# Measurability of averaged electric fields (Bohr–Rosenfeld)

**Result.** Let $\bar E$ be the $x$-component of the electric field averaged over a volume $V$ and a duration $T$. A test body of charge $Q=\rho V$ and position spread $\Delta x$, whose self-force is compensated, measures it with rms error

$$\Delta\bar E=\frac{\hbar}{2\rho VT\,\Delta x}.$$

At fixed $\Delta x$ this tends to zero as $\rho$ grows. For two space-time regions,

$$\Delta\bar E_{I}\,\Delta\bar E_{II}\ \ge\ \frac{\hbar}{2}\,\bigl|A(I,II)-A(II,I)\bigr| ,$$

where $A(I,II)$ is the retarded dipole field from region $I$ averaged over region $II$. The commutator of the averaged fields gives the same bound.

**Conventions and premises.** SI units are used.

- The body is rigid, has uniform charge density $\rho$ and unit permittivity, and moves along $x$.
- A fixed, penetrable partner of density $-\rho$ neutralises it at $x=0$. Outside the measuring interval the pair is coincident and has no field.
- The mass is large enough for $x$ to stay constant during $T$. Terms beyond first order in $x$ are dropped, so the pair is a polarisation $P=\rho x$ in $V$ during $T$.
- Switching is instantaneous, and the final momentum is read without further error.
- The initial state has $\langle x\rangle=\langle p\rangle=\langle xp+px\rangle=0$ and $\Delta x\,\Delta p=\hbar/2$.

The retarded field at separation $\mathbf r$ and delay $\tau$ from a unit impulse of $x$-dipole moment has the $x$-component

$$G(\mathbf r,\tau)=\frac{1}{4\pi\varepsilon_0}\left(\partial_x^2-\frac{1}{c^2}\partial_\tau^2\right)\frac{\delta(\tau-r/c)}{r}.$$

$A(I,II)$ is the mean of $G(\mathbf r_2-\mathbf r_1,t_2-t_1)$ over points 1 in $I$ and 2 in $II$.

## Problem 1. The readout

Show that the final momentum $p'$, divided by $s=\rho VT$, equals $\bar E+e$, with

$$e=\frac{p}{s}+s\,x\,A(I,I).$$

**Solution.** The force is $\rho$ times the volume integral of the field, so the impulse is $s$ times the averaged total field. That field is the sum of $\bar E$, present without the body, and the body's own contribution. The polarisation $\rho x$ fills a space-time volume $VT$, so its averaged field is $\rho x\,VT\,A(I,I)=s\,x\,A(I,I)$. Hence $p'=p+s\bar E+s^2xA(I,I)$, and division by $s$ gives the claim.

## Problem 2. The self-field of a sphere

Show that for a sphere of radius $a$ and $cT>2a$

$$A(I,I)=-\frac{1}{3\varepsilon_0VT}.$$

**Solution.** Separations between two points of the same sphere are distributed isotropically, so $\partial_x^2$ may be replaced by $\nabla^2/3$. With

$$\nabla^2\frac{\delta(\tau-r/c)}{r}=\frac{1}{c^2}\partial_\tau^2\frac{\delta(\tau-r/c)}{r}-4\pi\,\delta^3(\mathbf r)\,\delta(\tau)$$

the kernel becomes

$$G\to-\frac{\delta^3(\mathbf r)\delta(\tau)}{3\varepsilon_0}-\frac{1}{6\pi\varepsilon_0c^2}\,\partial_\tau^2\frac{\delta(\tau-r/c)}{r}.$$

The first term averages to $-1/(3\varepsilon_0VT)$. In the second, time differences carry the weight $h(\tau)=\max(T-|\tau|,0)$. Two integrations by parts leave $h''(r/c)/r$, where

$$h''(\tau)=\delta(\tau-T)+\delta(\tau+T)-2\delta(\tau).$$

Since $r\le2a<cT$, the first two deltas do not contribute. The third sits at $r=0$, where the volume factor $r^2/r$ vanishes. The first term of $G$ therefore gives the whole average.

## Problem 3. Compensation and the Landau–Peierls limit

For the sphere of Problem 2, find the smallest error without compensation, then with it. Compare both with the Landau–Peierls field

$$E_{LP}=\frac{1}{(cT)^2}\sqrt{\frac{\hbar c}{4\pi\varepsilon_0}} .$$

**Solution.** *Origin of $E_{LP}$* (factors of order one dropped). A point charge $q$ changes its velocity by $v$ while its momentum is measured in a time $\delta\le T$. By Larmor's formula it radiates an energy of order $q^2v^2/(4\pi\varepsilon_0c^3\delta)$. If this loss is uncontrolled, $v\Delta p$ is at least as large. The energy–time relation for the measurement gives $v\,\Delta p\,\delta\gtrsim\hbar$. Multiplying the two lower bounds on $\Delta p$ removes $v$:

$$\Delta p\gtrsim\frac{q}{\delta}\sqrt{\frac{\hbar}{4\pi\varepsilon_0c^3}} .$$

Division by $qT$, with $\delta\le T$, gives $E_{LP}$.

*Without compensation.* Put $u=s\Delta x$ and $A=A(I,I)$. Then

$$\langle e^2\rangle=\frac{\hbar^2}{4u^2}+u^2A^2\ \ge\ \hbar|A| ,$$

with equality at $u^2=\hbar/(2|A|)$. With $V=4\pi a^3/3$ the smallest error is

$$\sqrt{\frac{\hbar}{4\pi\varepsilon_0a^3T}}=E_{LP}\left(\frac{cT}{a}\right)^{3/2},$$

which exceeds $E_{LP}$ because $cT>2a$.

*With compensation.* The self-impulse $s^2xA$ is that of a mean force $-Kx$, with

$$K=\frac{Q^2}{3\varepsilon_0V}=\frac{Q^2}{4\pi\varepsilon_0a^3}.$$

A device that exerts $+Kx$ during $T$ cancels it for every $x$. What remains is $e=p/s$, so $\Delta\bar E=\hbar/(2\rho VT\Delta x)$. This has no positive lower bound as $\rho$ grows, so it can lie below $E_{LP}$.

## Problem 4. Two regions

Both self-forces are compensated. Write $\alpha=A(II,I)$ and $\beta=A(I,II)$. Show that the errors obey $\Delta\bar E_I\Delta\bar E_{II}\ge\frac{\hbar}{2}|\alpha-\beta|$ and that no larger bound holds.

**Solution.** Each body now feels the field of the other:

$$e_I=\frac{p_I}{s_I}+s_{II}x_{II}\,\alpha,\qquad e_{II}=\frac{p_{II}}{s_{II}}+s_Ix_I\,\beta .$$

From $[x,p]=i\hbar$ for each body, $[e_I,e_{II}]=i\hbar(\alpha-\beta)$. Robertson's inequality gives the bound.

To approach it, prepare the bodies independently and put $u_j=s_j\Delta x_j$ and $w=u_I^2u_{II}^2$. Then

$$\langle e_I^2\rangle\langle e_{II}^2\rangle=\frac{\hbar^4}{16w}+\frac{\hbar^2(\alpha^2+\beta^2)}{4}+w\,\alpha^2\beta^2 .$$

Its infimum over $w$ is $\frac{\hbar^2}{4}(|\alpha|+|\beta|)^2$. If $\alpha$ or $\beta$ is zero, this already equals the square of the bound.

If both are nonzero, the two intervals overlap or signals pass both ways between them. Let a prescribed instantaneous coupling $k\,x_Ix_{II}$ act for a time $\theta$ within an overlap. It subtracts the same number $\kappa=k\theta/(s_Is_{II})$ from $\alpha$ and from $\beta$. For $\kappa$ between them, $|\alpha-\kappa|+|\beta-\kappa|=|\alpha-\beta|$, and the infimum is again the bound. Signals can pass both ways only if the intervals overlap, because each must arrive later than it left.

## Problem 5. The commutator bound

Show that the free quantised field satisfies $[\bar E_I,\bar E_{II}]=i\hbar\,[A(I,II)-A(II,I)]$.

**Solution.** In a box of volume $L^3$, with real polarisation vectors and $[a_{\mathbf k\lambda},a^\dagger_{\mathbf k'\lambda'}]=\delta_{\mathbf k\mathbf k'}\delta_{\lambda\lambda'}$,

$$E_x=\sum_{\mathbf k\lambda}i\sqrt{\frac{\hbar\omega}{2\varepsilon_0L^3}}\;\epsilon_{x}\,a_{\mathbf k\lambda}e^{i(\mathbf k\cdot\mathbf r-\omega t)}+\text{h.c.}$$

The polarisation sum is $1-k_x^2/k^2$. With $\mathbf r=\mathbf r_1-\mathbf r_2$, $t=t_1-t_2$ and $L\to\infty$,

$$[E_x(1),E_x(2)]=-\frac{i\hbar}{\varepsilon_0}\int\!\frac{d^3k}{(2\pi)^3}\,\omega\left(1-\frac{k_x^2}{k^2}\right)\sin\omega t\;e^{i\mathbf k\cdot\mathbf r}.$$

Under the integral, $\omega(1-k_x^2/k^2)\sin\omega t\,e^{i\mathbf k\cdot\mathbf r}$ equals $(c^2\partial_x^2-\partial_t^2)$ acting on $\omega^{-1}\sin\omega t\,e^{i\mathbf k\cdot\mathbf r}$. Moreover

$$\int\!\frac{d^3k}{(2\pi)^3}\frac{\sin\omega t}{\omega}e^{i\mathbf k\cdot\mathbf r}=\frac{\delta(t-r/c)-\delta(t+r/c)}{4\pi c^2r}.$$

Therefore $[E_x(1),E_x(2)]=i\hbar\,[G(\mathbf r,t_2-t_1)-G(\mathbf r,t_1-t_2)]$, and averaging gives the claim. By Robertson's inequality the spreads of $\bar E_I$ and $\bar E_{II}$ in any field state obey the bound of Problem 4. The commutators of the fields and of the errors cancel, so the two complete readouts $\bar E+e$ commute.

## Problem 6. Charged silica nanospheres

Two silica spheres of radius 100 nm have centres 500 nm apart on the $x$-axis. Each is modelled by the premises above, with an assumed charge of 1000 elementary charges, an assumed spread $\Delta x=$ 5 nm and an assumed density of 2000 kg/m³. Sphere $I$ measures from $0$ to $T_I=$ 2.5 fs. Sphere $II$ starts at $t_0=$ 2.4 fs and measures for $T_{II}=$ 1 fs. Find the errors and the joint bound.

**Solution.** *Sphere II alone.* Here $cT_{II}=$ 300 nm exceeds $2a$, so Problems 2 and 3 apply.

| Quantity for sphere II | Value in V/m |
|---|---|
| self-field error $Q\Delta x/(4\pi\varepsilon_0a^3)$, uncompensated | 7.20 × 10⁶ |
| smallest uncompensated error, $\Delta x$ optimised | 9.74 × 10⁵ |
| Landau–Peierls field $E_{LP}$ | 1.88 × 10⁵ |
| compensated error $\hbar/(2QT_{II}\Delta x)$ | 6.58 × 10⁴ |

The compensating device has $K=$ 0.231 N/m. The compensated error lies below $E_{LP}$. The drift due to the momentum spread, $\hbar T_I/(2M\Delta x)=$ 3.15 × 10⁻²⁴ m over the longer interval, is smaller than $\Delta x$.

As the charge grows, the uncompensated error passes through a minimum above $E_{LP}$, whereas the compensated error keeps falling and drops below $E_{LP}$ at about 350 elementary charges. The curves show the rms error of sphere $II$ alone against its charge, with the radius 100 nm, the duration $T_{II}=$ 1 fs and the spread $\Delta x=$ 5 nm held fixed.

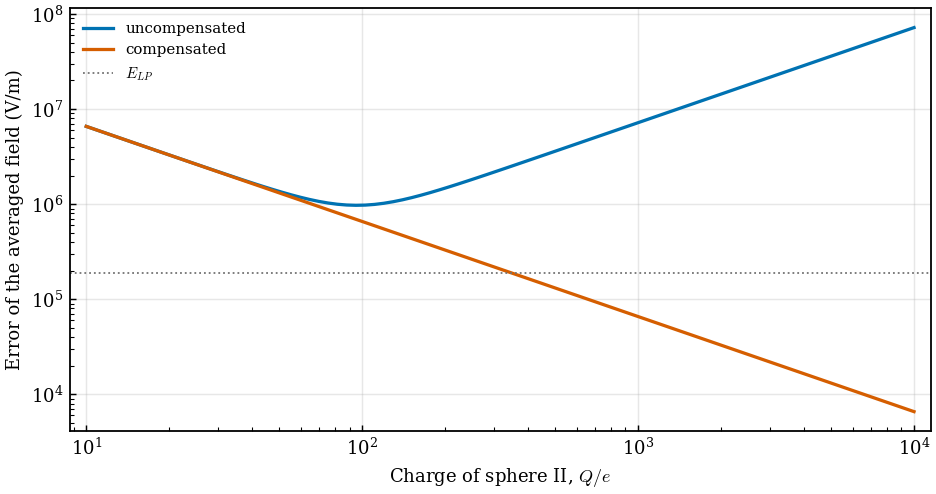

*The mutual field.* Paths between the spheres have lengths from $R-2a$ to $R+2a$. The given times satisfy

$$ct_0>R+2a,\qquad c(t_0+T_{II}-T_I)<R-2a,\qquad c(T_I-t_0)<R-2a .$$

By the first two conditions, sphere $II$ sees sphere $I$ in its steady polarised state throughout. By the third, no signal from $II$ reaches $I$ in time, so $A(II,I)=0$.

The steady field outside a uniformly polarised sphere is that of a point dipole $Qx_I$. Its $x$-component is harmonic, so its mean over sphere $II$ is the value at the centre, $2Qx_I/(4\pi\varepsilon_0R^3)$. Division by $s_Ix_I=QT_Ix_I$ gives

$$A(I,II)=\frac{1}{2\pi\varepsilon_0R^3T_I},\qquad \Delta\bar E_I\,\Delta\bar E_{II}\ge\frac{\hbar}{4\pi\varepsilon_0R^3T_I} .$$

The bound is 3.03 × 10⁹ V²/m².

*The errors reached.* Sphere $I$ has $\Delta\bar E_I=\hbar/(2QT_I\Delta x)=$ 2.63 × 10⁴ V/m. Sphere $II$ adds to its own error the disturbance $Q\Delta x/(2\pi\varepsilon_0R^3)=$ 1.15 × 10⁵ V/m. The two add in quadrature to $\Delta\bar E_{II}=$ 1.33 × 10⁵ V/m.

The product is 3.49 × 10⁹ V²/m², above the bound. If the charge of sphere $II$ grows while sphere $I$ is unchanged, the own error of $II$ tends to zero. The product then tends to $\Delta\bar E_I$ times the disturbance, which equals the bound.